## Range separation in many-body dispersion at the rsSCS level

**Conventions.** Polarizabilities are volumes, so dipole energies carry no factor $4\pi\varepsilon_0$. Atom $i$ has the isotropic polarizability $\alpha_i(iu)$ at imaginary frequency $iu$. The matrix $\alpha$ is diagonal, with blocks $\alpha_i\mathbf 1_3$. The real symmetric matrix $T$ has $3\times3$ blocks $T_{ij}$, with $T_{ii}=0$, and the coupling energy of dipoles $\mu_i$ is $\tfrac12\sum_{ij}\mu_i T_{ij}\mu_j$. The field of dipole $j$ at atom $i$ is therefore $-T_{ij}\mu_j$. For point dipoles at distance $R$ along the unit vector $n$,

$$T^{0}_{ij}=\frac{\mathbf 1-3\,nn^{\mathsf T}}{R^3}.$$

$\mathrm{Tr}$ runs over atoms and Cartesian components, $\mathrm{tr}$ over Cartesian components. $T$ does not depend on frequency.

### Problem 1. Dispersion energy as a logarithm

Each atom is a three-dimensional oscillator of frequency $\omega_i$ with $\alpha_i(iu)=\alpha_i(0)\,\omega_i^2/(\omega_i^2+u^2)$. Show that the dipole coupling changes the zero-point energy by

$$E=\frac{\hbar}{2\pi}\int_0^\infty du\,\mathrm{Tr}\ln(1+\alpha T),$$

provided that all coupled modes have positive squared frequencies.

**Solution.** In mass-weighted coordinates $\xi_i$ the potential energy of a free atom is $\tfrac12\omega_i^2\xi_i^2$. The dipole is $\mu_i=\omega_i\sqrt{\alpha_i(0)}\,\xi_i$, because a static field $\mathcal E$ then gives $\mu_i=\alpha_i(0)\mathcal E$. With the diagonal matrices $\Omega$ of the frequencies and $\alpha_0$ of the static polarizabilities, the squared mode frequencies $\bar\omega_k^2$ are the eigenvalues of

$$C=\Omega^2+\Omega\sqrt{\alpha_0}\,T\sqrt{\alpha_0}\,\Omega .$$

Factor out the uncoupled part and move one diagonal factor around the determinant:

$$\frac{\det(C+u^2)}{\det(\Omega^2+u^2)}=\det\!\left(1+\frac{\alpha_0\Omega^2}{\Omega^2+u^2}\,T\right)=\det(1+\alpha T).$$

The logarithm of the left side is $\sum_k\ln[(\bar\omega_k^2+u^2)/(\omega_k^2+u^2)]$, where $k$ counts all modes. Since

$$\int_0^\infty du\,\ln\frac{u^2+\bar\omega^2}{u^2+\omega^2}=\pi(\bar\omega-\omega),$$

the stated integral equals $\tfrac{\hbar}{2}\sum_k(\bar\omega_k-\omega_k)$, which is the change in zero-point energy.

### Problem 2. Splitting the logarithm

Let $T=T^{\rm sr}+T^{\rm lr}$, and let $\alpha^{-1}+T^{\rm sr}$ and $\alpha^{-1}+T$ be positive definite. Show that

$$\mathrm{Tr}\ln(1+\alpha T)=\mathrm{Tr}\ln(1+\alpha T^{\rm sr})+\mathrm{Tr}\ln(1+A\,T^{\rm lr}),\qquad A=(\alpha^{-1}+T^{\rm sr})^{-1}.$$

**Solution.** Take the short-range factor out on the left:

$$1+\alpha T=(1+\alpha T^{\rm sr})\left[1+(1+\alpha T^{\rm sr})^{-1}\alpha\,T^{\rm lr}\right].$$

From $1+\alpha T^{\rm sr}=\alpha(\alpha^{-1}+T^{\rm sr})$ it follows that

$$(1+\alpha T^{\rm sr})^{-1}\alpha=(\alpha^{-1}+T^{\rm sr})^{-1}=A .$$

The factors need not commute, but their determinants multiply.

It remains to replace $\ln\det$ by $\mathrm{Tr}\ln$. The matrix $1+\alpha T$ is similar to $\alpha^{1/2}(\alpha^{-1}+T)\alpha^{1/2}$, which is positive definite. The same argument holds for $1+\alpha T^{\rm sr}$. For the last factor, $A$ is positive definite and $A^{-1}+T^{\rm lr}=\alpha^{-1}+T$, so $1+AT^{\rm lr}$ is similar to the positive definite matrix $A^{1/2}(\alpha^{-1}+T)A^{1/2}$. All three logarithms are real, and $\ln\det=\mathrm{Tr}\ln$ holds for each.

The matrix $A$ is the response of atoms that are coupled by $T^{\rm sr}$: the equation $\mu=\alpha(\mathcal E-T^{\rm sr}\mu)$ has the solution $\mu=A\mathcal E$. The long-range term thus contains dipoles that are already screened at short range.

### Problem 3. The two parts of the coupling

The simplified form of range-separated self-consistent screening (rsSCS) adopted here uses, for $i\ne j$,

$$T^{\rm sr}_{ij}=(1-f)\,T^{G}_{ij},\qquad T^{\rm lr}_{ij}=f\,T^{0}_{ij},\qquad f(R)=\frac{1}{1+\exp[-6(R/S-1)]},\qquad S=\beta R_{\rm vdW}.$$

Here $R_{\rm vdW}$ is the sum of the two van der Waals radii and $\beta$ is a parameter tied to the density functional. The same $f$ enters both parts. $T^G$ is the coupling of Gaussian dipole densities, derived from the potential $v(R)=\mathrm{erf}(R/\sigma)/R$ with $\sigma^2=\sigma_i^2+\sigma_j^2$. Find $T^G$, and fix $\sigma_i$ by the condition that the self-coupling of a Gaussian dipole is $1/\alpha_i(0)$.

**Solution.** The coupling tensor is $-\nabla\nabla v$. It has the component $-v''$ along $n$ and $-v'/R$ across it. With $s=R/\sigma$ and

$$p(s)=\mathrm{erf}(s)-\frac{2s}{\sqrt\pi}e^{-s^2},\qquad q(s)=\frac{4s^3}{\sqrt\pi}e^{-s^2},$$

differentiation gives $-v'/R=p/R^3$ and $-v''=(q-2p)/R^3$. Hence

$$T^{G}=\frac{p\,(\mathbf 1-3nn^{\mathsf T})+q\,nn^{\mathsf T}}{R^3},\qquad \mathrm{tr}\,T^G=\frac{q}{R^3}.$$

For $s\to\infty$, $p\to1$ and $q\to0$, so $T^G$ goes over into $T^0$.

For small $s$, $p=4s^3/(3\sqrt\pi)+O(s^5)$ and $q=4s^3/\sqrt\pi+O(s^5)$. The terms in $nn^{\mathsf T}$ cancel at $R=0$, and the self-coupling is $4/(3\sqrt\pi\,\sigma^3)$ times $\mathbf 1$. With $\sigma=\sqrt2\,\sigma_i$ this equals $\sqrt{2/\pi}/(3\sigma_i^3)$. Setting it to $1/\alpha_i(0)$ gives

$$\sigma_i=\left[\sqrt{\frac{2}{\pi}}\,\frac{\alpha_i(0)}{3}\right]^{1/3}.$$

These static widths are used at every frequency, which keeps $T$ independent of $u$.

### Problem 4. Contraction to atoms

The density functional is taken to supply short-range correlation, so the term $\mathrm{Tr}\ln(1+\alpha T^{\rm sr})$ is left to it. In the remaining term, rsSCS replaces $A$ by the block-diagonal matrix $\bar A$ with blocks $\bar A_i\mathbf 1_3$,

$$\bar A_i=\frac13\sum_j\mathrm{tr}\,A_{ij}.$$

(a) Interpret $\bar A_i$. (b) Find the energy to second order in $T^{\rm lr}$. (c) Which part of the second-order energy of a pair does the contraction remove, if $T^G$ is replaced by $T^0$?

**Solution.** (a) In a uniform field $\mathcal E$ the dipole on atom $i$ is $\sum_jA_{ij}\mathcal E$. Thus $\bar A_i$ is the atom's uniform-field response, averaged over field directions. The sum $\sum_i\bar A_i$ equals the isotropic polarizability of the whole system described by $A$. The contraction preserves this sum but discards the anisotropy and the off-diagonal blocks.

To first order in $T^{\rm sr}$, $A=\alpha-\alpha T^{\rm sr}\alpha$, and therefore

$$\bar A_i=\alpha_i-\frac{\alpha_i}{3}\sum_{j\ne i}\alpha_j\,(1-f)\frac{q}{R_{ij}^3}.$$

Since $q>0$, the first-order change is a reduction. It comes from the overlap of the Gaussians, because $T^0$ is traceless.

(b) The first-order term $\mathrm{Tr}(\bar AT^{\rm lr})$ vanishes, since $\bar A$ is block-diagonal and $T^{\rm lr}_{ii}=0$. The next term of the logarithm is $-\tfrac12\mathrm{Tr}(\bar AT^{\rm lr}\bar AT^{\rm lr})$. With $\mathrm{tr}(T^0T^0)=(1+1+4)/R^6=6/R^6$ and each pair counted twice in the trace,

$$E^{(2)}=-\sum_{i<j}f^2(R_{ij})\,\frac{C_{6,ij}}{R_{ij}^6},\qquad C_{6,ij}=\frac{3\hbar}{\pi}\int_0^\infty du\,\bar A_i(iu)\,\bar A_j(iu).$$

(c) With the full $A$, the first-order term does not vanish. Inserting $A=\alpha-\alpha T^{\rm sr}\alpha+\dots$ yields, to second order in the total coupling,

$$\mathrm{Tr}\ln(1+AT^{\rm lr})=-\mathrm{Tr}(\alpha T^{\rm sr}\alpha T^{\rm lr})-\tfrac12\mathrm{Tr}(\alpha T^{\rm lr}\alpha T^{\rm lr}).$$

Measured against the undamped pair energy, the second-order weights are as follows.

| Origin | Weight | Treatment |
|---|---|---|
| $T^{\rm sr}$ twice | $(1-f)^2$ | left to the functional |
| $T^{\rm sr}$ and $T^{\rm lr}$ | $2f(1-f)$ | removed by the contraction |
| $T^{\rm lr}$ twice | $f^2$ | kept |

The weights add up to 1. The split of Problem 2 is an identity; the contraction is an approximation.

The removed cross term peaks at $R=S$, where it amounts to half of the undamped pair energy, and fades towards shorter and longer distances. The curves show the three weights of the table against $R/S$, with the switching function $f$ of Problem 3 and $T^G$ replaced by $T^0$.

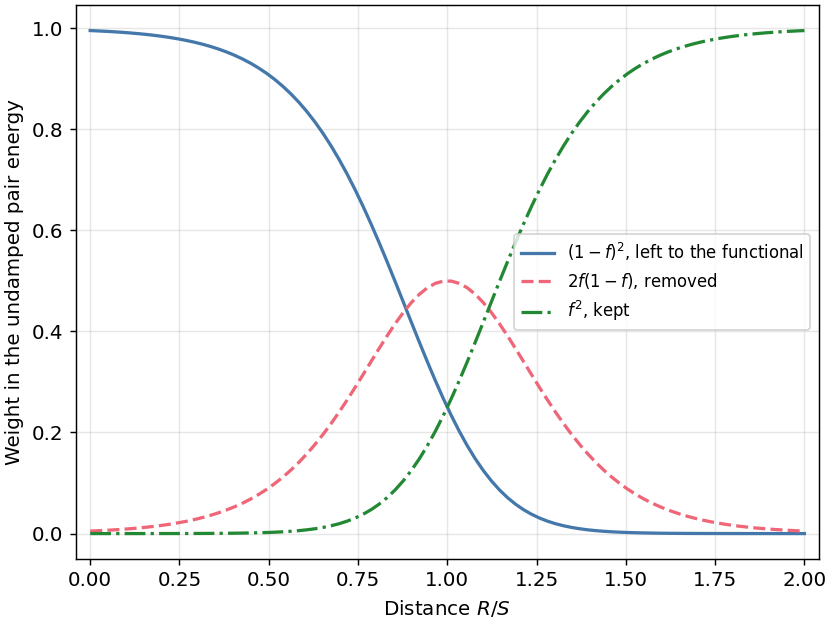

### Problem 5. Screened atoms in a model BN bilayer

Consider two flat honeycomb layers of hexagonal BN type, with boron over nitrogen and nitrogen over boron. All parameters are assumed: B–N distance $b=$ 1.45 Å, layer separation $d=$ 3.3 Å, static polarizabilities $\alpha_{\rm B}=$ 1.4 Å$^3$ and $\alpha_{\rm N}=$ 1.0 Å$^3$, a common oscillator energy $\hbar\omega=$ 15 eV, $R_{\rm vdW}=$ 3.6 Å for every pair, and $\beta=$ 0.83. Find the static $\bar A_{\rm B}$ and $\bar A_{\rm N}$.

**Solution.** By Problem 4(a), a uniform field suffices. The two layers are equivalent, so there is one dipole for all B atoms and one for all N atoms.

Every site lies on a threefold axis normal to the layers. Neighbours at height $z$ and lateral distance $\rho$ then come in sets over which the lateral vectors $\boldsymbol\rho$ average to zero and $\boldsymbol\rho\boldsymbol\rho^{\mathsf T}$ averages to $\tfrac12\rho^2\mathbf 1_2$. In-plane and normal fields decouple, and each neighbour contributes on average, with $R^2=\rho^2+z^2$,

$$t_\parallel=\frac{1-f}{R^3}\left[p\left(1-\frac{3\rho^2}{2R^2}\right)+\frac{q\rho^2}{2R^2}\right],\qquad
t_\perp=\frac{1-f}{R^3}\left[p\left(1-\frac{3z^2}{R^2}\right)+\frac{q z^2}{R^2}\right].$$

The lateral distances are, for integers $m,n$,

$$\rho_0^2=3b^2(m^2+mn+n^2),\qquad \rho_1^2=\rho_0^2+b^2[3(m+n)+1].$$

Within a layer, $\rho_0$ leads to the same species (without $m=n=0$) and $\rho_1$ to the other one. In the opposite layer the roles are exchanged. Let $K_{XY}$ be the sum of $t_\parallel$ or $t_\perp$ over all $Y$ neighbours of an $X$ atom in both layers. These sums converge, because $1-f$ decays exponentially. For either field direction,

$$\begin{pmatrix}\alpha_{\rm B}^{-1}+K_{\rm BB}&K_{\rm BN}\\K_{\rm BN}&\alpha_{\rm N}^{-1}+K_{\rm NN}\end{pmatrix}\begin{pmatrix}A_{\rm B}\\A_{\rm N}\end{pmatrix}=\begin{pmatrix}1\\1\end{pmatrix},$$

and with the determinant $D$ of this matrix,

$$A_{\rm B}=\frac{\alpha_{\rm N}^{-1}+K_{\rm NN}-K_{\rm BN}}{D},\qquad A_{\rm N}=\frac{\alpha_{\rm B}^{-1}+K_{\rm BB}-K_{\rm BN}}{D}.$$

The contracted value is $\bar A=(2A_\parallel+A_\perp)/3$. The model gives, in Å$^3$:

| Atom | $\alpha(0)$ | $A_\parallel$ | $A_\perp$ | $\bar A$ |
|---|---|---|---|---|
| B | 1.4 | 1.72 | 0.792 | 1.41 |
| N | 1.0 | 1.19 | 0.292 | 0.889 |

Short-range coupling raises the in-plane response of both species and lowers the normal one. The contraction averages these opposite changes.

### Problem 6. Long-range energy between the layers

For the same model, find the interlayer part of $E^{(2)}$ per lateral unit cell, which holds one B and one N atom in each layer. Compare it with the value obtained when $\bar A_i$ is replaced by $\alpha_i$.

**Solution.** At imaginary frequency, $\alpha_i^{-1}$ in Problem 5 becomes $(1+x^2)/\alpha_i(0)$ with $x=u/\omega$. The sums $K_{XY}$ stay the same. Thus

$$C_{6,ij}=\frac{3\hbar\omega}{\pi}\int_0^\infty dx\,\bar A_i(x)\,\bar A_j(x).$$

Without short-range screening, $\int_0^\infty dx\,(1+x^2)^{-2}=\pi/4$ gives $C^{0}_{6,ij}=\tfrac34\hbar\omega\,\alpha_i(0)\alpha_j(0)$. The two sets are, in eV Å$^6$:

| Pair | $C_6^0$ | $C_6$ from $\bar A_i$ |
|---|---|---|
| B–B | 22.1 | 21.2 |
| B–N | 15.8 | 13.9 |
| N–N | 11.2 | 9.15 |

An atom sees the other species across the gap at the lateral distances $\rho_0$ and its own species at $\rho_1$. With

$$L_k=\sum_{m,n}\frac{f^2(R_k)}{R_k^6},\qquad R_k^2=\rho_k^2+d^2,\qquad k=0,1,$$

the energy per cell is

$$E_{\rm int}=-2C_{6,\rm BN}L_0-(C_{6,\rm BB}+C_{6,\rm NN})L_1 .$$

Summation over $|m|,|n|\le15$ gives $E_{\rm int}=$ −105 meV per cell. With the unscreened coefficients and the same $f$ the result is −117 meV. Short-range screening thus multiplies the second-order interlayer attraction of this model by 0.899.

The second-order step can be tested on one B atom and the N atom directly above it. With $\tau=f(d)/d^3$, the coupling is $\tau$ for each of the two lateral axes and $-2\tau$ for the normal one. The full logarithm with contracted polarizabilities is therefore

$$E_{\rm pair}=\frac{\hbar\omega}{2\pi}\int_0^\infty dx\left[2\ln(1-\bar A_{\rm B}\bar A_{\rm N}\tau^2)+\ln(1-4\bar A_{\rm B}\bar A_{\rm N}\tau^2)\right].$$

It gives −4.5817 meV, and the second-order expression $-C_{6,\rm BN}\tau^2$ gives −4.5799 meV. This comparison concerns the isolated pair; the layer energy above is the second-order result for the assumed parameters.